**Run length of an EWMA chart: integral equation and Gauss-Legendre solution**

**Chart and conventions**

An Al2O3 film grown by atomic layer deposition is measured once per run. Let X_t be the thickness of run t minus the target. The readings are independent and share a density f, which includes any shift of the process. The exponentially weighted moving average (EWMA) is

Z_t = (1 − r) Z_{t−1} + r X_t, with Z_0 = z and 0 < r < 1.

The chart signals at the first t ≥ 1 with |Z_t| > H. That t is the run length N, and the signalling run is counted. The average run length (ARL) from a start |z| ≤ H is L(z) = E[N | Z_0 = z]. Write a = 1 − r.

**The integral equation**

Given Z_0 = z, the value Z_1 = az + rX_1 has the density

k(z, y) = (1/r) f([y − az]/r),

where 1/r is the Jacobian dx/dy. One run is used in every case. If Z_1 = y lies inside the limits, the chart starts afresh from y and needs L(y) further runs on average. Hence

L(z) = 1 + (1/r) ∫_{−H}^{H} L(y) f([y − (1 − r)z]/r) dy.  (1)

Let p(z) = ∫_{−H}^{H} k(z, y) dy be the probability of no signal at the first run, and assume p(z) ≤ q < 1 for all |z| ≤ H. Then P(N > n) ≤ qⁿ, so L is bounded by 1/(1 − q). The difference D of two bounded solutions obeys max|D| ≤ q max|D|, so D = 0 and the solution is unique.

**The smallest model: one basis function**

Take a process that has shifted by two sigma towards thin films, with the shifted exponential density

f(x) = (1/σ) exp[−(x + 3σ)/σ] for x ≥ −3σ, and f(x) = 0 below.

Its mean is −2σ and its standard deviation is σ. The kernel k(z, y) is nonzero for y ≥ az − 3rσ. This edge stays at or below −H for every start |z| ≤ H if

H ≤ 3rσ/(2 − r).  (2)

Under (2) the jump of f never enters the integral, and the kernel is a product of a function of z and a function of y. With β = H/(rσ),

k(z, y) = [e^{−3}/(rσ)] e^{aβz/H} e^{−βy/H}.  (3)

Equation (1) then forces the form L(z) = 1 + A e^{aβz/H}, with a single unknown A. Put y = Ht and define

κ = e^{−3} β, G(b) = ∫_{−1}^{1} e^{−bt} dt = 2 sinh(b)/b.

Insertion into (1) gives A = κ[G(β) + A G(rβ)], because β − aβ = rβ. Therefore

A = κG(β)/[1 − κG(rβ)],

L(z) = 1 + p(z)/(1 − λ),  (4)

p(z) = 2e^{−3} sinh(β) e^{aβz/H}, λ = (2e^{−3}/r) sinh(rβ).

The two factors have a direct meaning. The function e^{aβz/H} is an eigenfunction of the kernel with eigenvalue λ, and p(z) is proportional to it. So P(N > n) = p(z) λ^{n−1} for n ≥ 1, and the sum of P(N > n) over n ≥ 0 returns (4). The eigenvalue equation taken at z = H, where the eigenfunction is largest, gives λ ≤ q. Here q = p(H) < 1, since f has weight above every finite x. The denominator in (4) is thus positive.

**Numbers for the chart**

Let r = 0.2. The model assumes σ = 0.1 nm and H = 0.03 nm. Condition (2) requires H ≤ 0.0333 nm and is met. The scaled limit is β = 1.50. From the start z = 0 the model gives

p(0) = 0.2120, λ = 0.1516, L(0) = 1.249911.

The start matters: L(−H) = 1.075 and L(H) = 1.830. A start at the upper limit gives the longer mean run, because the average must cross the whole band to signal at the lower limit, unless a thick reading makes it signal at the upper one. These values belong to the assumed density and limits.

**The same model by quadrature**

Let x_j and w_j be the m Gauss-Legendre nodes and weights on [−1, 1]. Replacing the integral in (1) by the quadrature sum gives

L_m(z) = 1 + H Σ_j w_j k(z, Hx_j) L_m(Hx_j).  (5)

Setting z equal to each node produces m linear equations for the node values. Equation (5) then supplies L_m at any other start.

For kernel (3) the m equations collapse to one. The solution has the form L_m(z) = 1 + A_m e^{aβz/H}, with

A_m = κG_m(β)/[1 − κG_m(rβ)], G_m(b) = Σ_j w_j e^{−b x_j}.  (6)

The quadrature solution is (4) with each of the two integrals G replaced by its Gauss sum. The first three sums are

G_1(b) = 2,
G_2(b) = 2 cosh(b/√3),
G_3(b) = 8/9 + (10/9) cosh(b√(3/5)).

With one node, L_1(0) = 1/(1 − 2κ).

**The error in closed form**

The remainder formula of Gauss-Legendre quadrature, applied to e^{−bt} with b > 0, states that for some ξ between −1 and 1

E_m(b) = G(b) − G_m(b) = C_m b^{2m} e^{−bξ},

C_m = 2^{2m+1} (m!)⁴ / {(2m + 1) [(2m)!]³}.

So 0 < E_m(b) < C_m b^{2m} e^{b}. Subtracting (6) from the expression for A gives

A − A_m = κ[E_m(β) + A E_m(rβ)]/[1 − κG_m(rβ)].  (7)

Both errors in the bracket are positive, and κG_m(rβ) < λ < 1. Hence L_m(z) < L(z) for every m and every start in the band. Since rβ < β, equation (7) also yields

0 < L(0) − L_m(0) < B_m, B_m = κ(1 + A) C_m β^{2m} e^{β}/(1 − λ).  (8)

The ratio of successive bounds is

B_{m+1}/B_m = β²(m + 1)/[2(2m + 3)(2m + 1)²] < β²/[4(2m + 1)²].

This ratio tends to zero. For any fixed power s, the ratio of successive terms of mˢB_m also tends to zero, so mˢB_m → 0. The quadrature error therefore falls faster than any power of 1/m, and even faster than any geometric sequence.

The control limit H is varied within condition (2), at fixed r = 0.2 and σ = 0.1 nm, and the error L(0) − L_m(0) of the exponential model is plotted for one to four nodes. Each added node lowers the error at every limit shown, and it does so by a larger factor when the band is narrower.

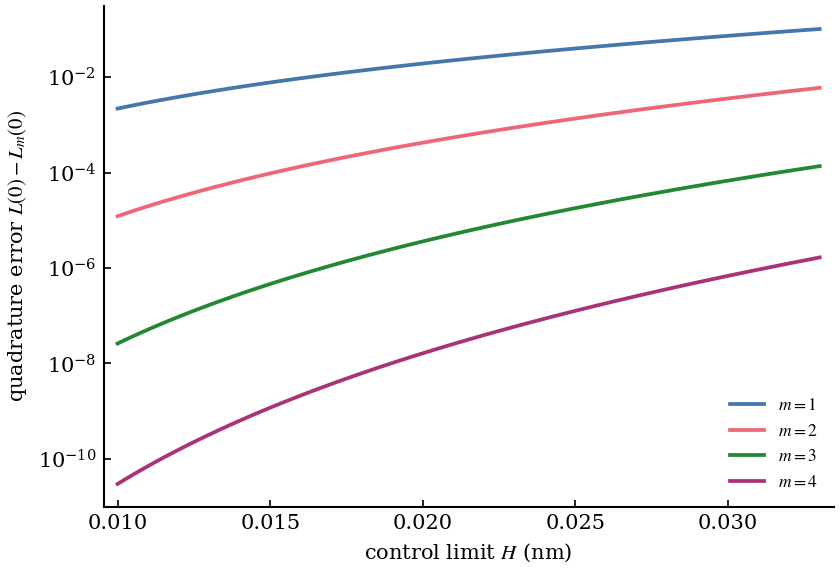

For the chart above:

| m | L_m(0) | L(0) − L_m(0) | bound B_m |
|---|---|---|---|
| 1 | 1.175587 | 0.0743 | 0.370 |
| 2 | 1.246302 | 0.00361 | 0.0185 |
| 3 | 1.249842 | 6.82 × 10⁻⁵ | 3.57 × 10⁻⁴ |
| 4 | 1.249910 | 6.87 × 10⁻⁷ | 3.64 × 10⁻⁶ |

**Comparison with the general statement for normal readings**

Now let f be the normal density with mean μ and standard deviation σ > 0. The kernel no longer factorises into one product, but three properties of the model carry over.

First, L is smooth. The kernel is an entire function of z and of y. The right side of (1) therefore extends L to an entire function.

Second, the quadrature of the true solution converges rapidly. For each start z, the integrand g_z(t) = H k(z, Ht) L(Ht) is entire in t. Choose any ρ > 1 and the ellipse with foci ±1 whose semi-axes add up to ρ. Let M_ρ bound |g_z| on this ellipse for all |z| ≤ H. The Chebyshev series of g_z, cut at degree 2m − 1, has an error of at most 2M_ρ ρ^{−(2m−1)}/(ρ − 1) on [−1, 1]. Gauss-Legendre quadrature integrates the truncated series without error, and its weights are positive with sum 2. The integral and the sum thus differ by at most

ε_m = 8M_ρ ρ^{−(2m−1)}/(ρ − 1).

Third, the linear system is stable. A normal reading can carry the average past a limit from any start, and p is continuous, so p(z) ≤ q < 1 on the closed band. The estimate just given, with L replaced by 1, shows that the sums H Σ_j w_j k(z, Hx_j) converge uniformly to p(z). From some m onward they are at most (1 + q)/2. Write K for the integral operator in (1) and K_m for its quadrature version in (5). Then

L − L_m = (K − K_m)L + K_m(L − L_m),

and taking maxima over the band gives

max|L − L_m| ≤ 2ε_m/(1 − q).

Since ρ is arbitrary, the error falls faster than any geometric sequence, and hence faster than any power of 1/m. The exponential model shows the same behaviour with its constants in closed form.

A numerical comparison uses the same r, σ and H, with normal readings of mean −2σ. As a reference, (1) is solved with the composite Simpson rule. With 30 intervals it gives L(0) = 1.35598, and with 16 intervals the result differs from this by 4 × 10⁻⁶.

| m | L_m(0), normal readings | distance from the reference |
|---|---|---|
| 1 | 1.19328 | 0.16 |
| 2 | 1.37209 | 0.016 |
| 3 | 1.35571 | 2.7 × 10⁻⁴ |
| 4 | 1.35594 | 3.2 × 10⁻⁵ |

Going from two nodes to four reduces the distance by more than a factor of 20. The ARL itself differs from that of the exponential model although mean, standard deviation, weight and limits agree: the first two moments of f do not determine L.